\section*{Aspect ratio of a resist line during plasma trimming}

\subsection*{Problem}

A long resist line, patterned by extreme-ultraviolet lithography, has height $H=35\,\mathrm{nm}$ and width $W=18\,\mathrm{nm}$. A hydrogen plasma trims it to the width $W_f=12\,\mathrm{nm}$.

Model premises:
\begin{itemize}
\item The cross-section stays rectangular.
\item The top recedes at the vertical rate $a>0$. Each of the two sidewalls recedes at the lateral rate $b>0$.
\item Each rate is uniform over its face and constant within a process step.
\item The layer under the line does not recede.
\end{itemize}

Two recipes, P and Q, share the assumed lateral rate $b=0.1\,\mathrm{nm\,s^{-1}}$ per side. Their assumed vertical rates are $a_P=0.3\,\mathrm{nm\,s^{-1}}$ and $a_Q=0.5\,\mathrm{nm\,s^{-1}}$. Results that use these rates belong to the model line.

The aspect ratio is height divided by width. A trim \emph{gains} aspect ratio if the final ratio exceeds the initial one.

\begin{enumerate}
\item[(a)] Derive the condition on $H/W$, $a$ and $b$ under which the trim gains aspect ratio.
\item[(b)] Find the trim time, the final height and the final aspect ratio for P and for Q.
\item[(c)] At the same $b$, find the vertical rate that keeps the aspect ratio constant, and the largest vertical rate that leaves a height of at least $H_{\min}=25\,\mathrm{nm}$.
\item[(d)] The trim runs for half of its time with Q, then for the other half with P. Does the sequence gain aspect ratio?
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Criterion.}
One top face and two sidewalls recede, so after time $t$
\begin{equation}
h(t)=H-at,\qquad w(t)=W-2bt .
\label{eq:dims}
\end{equation}
Both dimensions are positive for $0\le t<\min\left(H/a,\;W/(2b)\right)$. In this interval the aspect ratio $A(t)=h(t)/w(t)$ has the derivative
\begin{equation}
\frac{dA}{dt}=\frac{-a(W-2bt)+2b(H-at)}{(W-2bt)^2}
=\frac{2bH-aW}{(W-2bt)^2}.
\label{eq:deriv}
\end{equation}
The terms in $abt$ cancel, so the numerator does not depend on time. The sign of $dA/dt$ is therefore fixed by the initial dimensions and the rates. Since $b$ and $W$ are positive,
\begin{equation}
A(t)>\frac{H}{W}\ \text{ for } t>0
\quad\Longleftrightarrow\quad
\frac{H}{W}>\frac{a}{2b}.
\label{eq:crit}
\end{equation}
At equality $dA/dt=0$ and the ratio stays at $H/W$. With the opposite inequality it falls throughout the trim.

The size of the change follows from eliminating $t$ in \eqref{eq:dims}. With $r=a/(2b)$ the height is $h=H-r(W-w)$, and division by $w$ gives
\begin{equation}
A-r=\left(\frac{H}{W}-r\right)\frac{W}{w}.
\label{eq:width}
\end{equation}
Trimming multiplies the initial distance of the aspect ratio from $r$ by $W/w$.

\paragraph{(b) Two recipes.}
The initial aspect ratio is
\begin{equation}
\frac{H}{W}=\frac{35\,\mathrm{nm}}{18\,\mathrm{nm}}=1.94.
\end{equation}
The thresholds are
\begin{equation}
r_P=\frac{0.3\,\mathrm{nm\,s^{-1}}}{2\times 0.1\,\mathrm{nm\,s^{-1}}}=1.50,
\qquad
r_Q=\frac{0.5\,\mathrm{nm\,s^{-1}}}{2\times 0.1\,\mathrm{nm\,s^{-1}}}=2.50.
\end{equation}
By \eqref{eq:crit}, P gains aspect ratio and Q loses it. The factor 2 decides the case of P: the ratio $a_P/b=3$ lies above $H/W$, whereas $a_P/(2b)$ lies below it.

The recipes share $b$, hence also the trim time:
\begin{equation}
t_f=\frac{W-W_f}{2b}
=\frac{18\,\mathrm{nm}-12\,\mathrm{nm}}{2\times 0.1\,\mathrm{nm\,s^{-1}}}
=30\,\mathrm{s}.
\end{equation}
The final heights are
\begin{equation}
\begin{aligned}
h_P&=35\,\mathrm{nm}-(0.3\,\mathrm{nm\,s^{-1}})(30\,\mathrm{s})=26\,\mathrm{nm},\\
h_Q&=35\,\mathrm{nm}-(0.5\,\mathrm{nm\,s^{-1}})(30\,\mathrm{s})=20\,\mathrm{nm}.
\end{aligned}
\end{equation}
Division by $W_f$ gives the final aspect ratios
\begin{equation}
A_P=\frac{26\,\mathrm{nm}}{12\,\mathrm{nm}}=2.17,
\qquad
A_Q=\frac{20\,\mathrm{nm}}{12\,\mathrm{nm}}=1.67.
\end{equation}
Compared with the initial 1.94, the ratio rises for P and falls for Q, as the criterion requires. Equation \eqref{eq:width} with $W/W_f=1.50$ gives the same two values.

\paragraph{(c) Limits on the vertical rate.}
Equality in \eqref{eq:crit} defines the rate that keeps the aspect ratio constant:
\begin{equation}
a^{*}=2b\,\frac{H}{W}
=2\,(0.1\,\mathrm{nm\,s^{-1}})\,\frac{35\,\mathrm{nm}}{18\,\mathrm{nm}}
=0.389\,\mathrm{nm\,s^{-1}}.
\end{equation}
At this rate the final height is $HW_f/W=23.3\,\mathrm{nm}$, which is less than $H_{\min}$. The height requirement is thus stricter than the requirement of constant aspect ratio. From $H-at_f\ge H_{\min}$,
\begin{equation}
a\le a_{\max}=\frac{H-H_{\min}}{t_f}
=\frac{35\,\mathrm{nm}-25\,\mathrm{nm}}{30\,\mathrm{s}}
=0.333\,\mathrm{nm\,s^{-1}}.
\end{equation}
Recipe P meets this limit and Q does not. A vertical rate between $a_{\max}$ and $a^{*}$ gains aspect ratio but leaves too little height.

\paragraph{(d) Two-step trim.}
Let a sequence remove the total height $\Delta h$ and the total width $\Delta w$, with $0<\Delta h<H$ and $0<\Delta w<W$. Then
\begin{equation}
\frac{H-\Delta h}{W-\Delta w}-\frac{H}{W}
=\frac{\Delta w}{W-\Delta w}\left(\frac{H}{W}-\frac{\Delta h}{\Delta w}\right).
\label{eq:steps}
\end{equation}
The prefactor is positive, so the sequence gains aspect ratio if and only if $H/W>\Delta h/\Delta w$. For one step $\Delta h/\Delta w=a/(2b)$, which returns \eqref{eq:crit}.

Here each recipe runs for $t_f/2$, and
\begin{equation}
\begin{aligned}
\Delta h&=(a_Q+a_P)\frac{t_f}{2}
=(0.5+0.3)\,\mathrm{nm\,s^{-1}}\times 15\,\mathrm{s}
=12\,\mathrm{nm},\\
\Delta w&=2bt_f=6\,\mathrm{nm},
\qquad
\frac{\Delta h}{\Delta w}=2.
\end{aligned}
\end{equation}
This quotient exceeds $H/W=1.94$, so the sequence loses aspect ratio. The stages show how:
\begin{equation}
\begin{aligned}
\text{after Q:}\quad
&\frac{27.5\,\mathrm{nm}}{15\,\mathrm{nm}}=1.83,\\
\text{after P:}\quad
&\frac{23\,\mathrm{nm}}{12\,\mathrm{nm}}=1.92.
\end{aligned}
\end{equation}
The second step gains, because its starting ratio 1.83 exceeds $r_P=1.50$, but it does not recover the loss of the first. Reversing the order leaves $\Delta h$ and $\Delta w$ unchanged, so the final ratio is the same.

The trim time $t$ runs from 0 to $t_f=30\,\mathrm{s}$ in the plot of the aspect ratio for P alone, Q alone and both orders of the two-step trim, with $H$, $W$, $b$, $a_P$ and $a_Q$ fixed at the values above. P alone rises from the initial ratio and Q alone falls from it. The two sequences follow their first recipe until $t_f/2=15\,\mathrm{s}$, then bend towards each other and meet at $t_f$, slightly below the initial ratio.

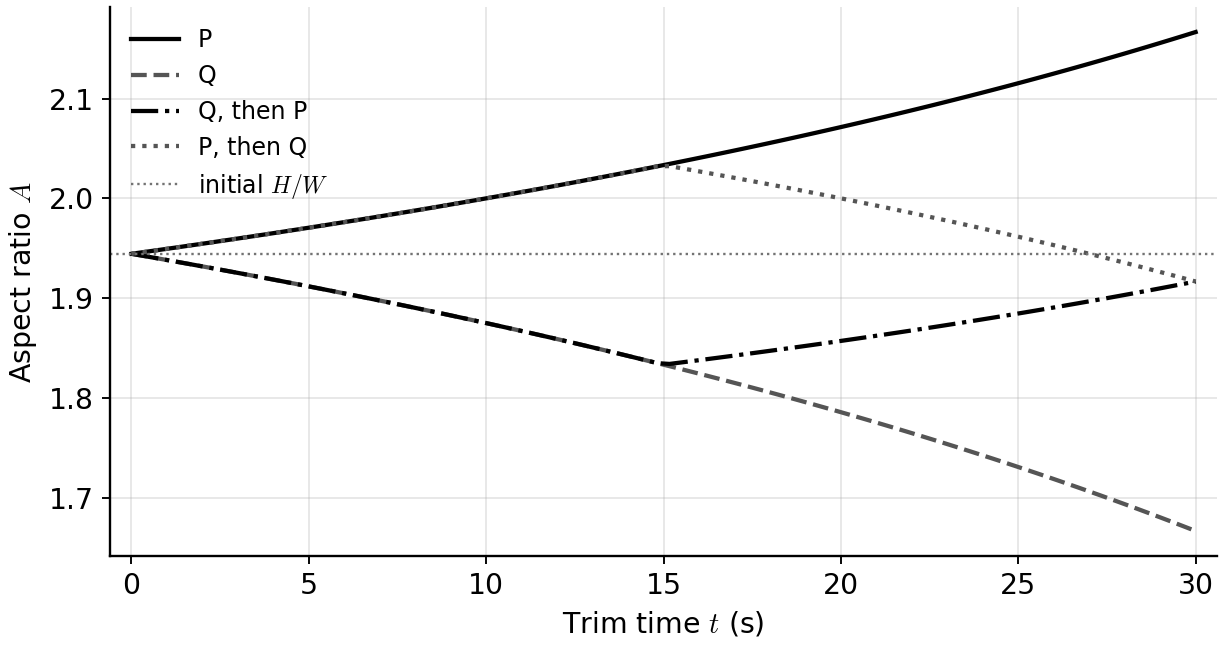

\subsection*{Result}

Under the stated premises, a line trimmed at constant rates gains aspect ratio if and only if $H/W>a/(2b)$, and at equality the ratio stays constant. For the given line and the assumed $b$, the vertical rate must lie below $0.389\,\mathrm{nm\,s^{-1}}$ for a gain, and must not exceed $0.333\,\mathrm{nm\,s^{-1}}$ if 25 nm of height is to remain at the final width.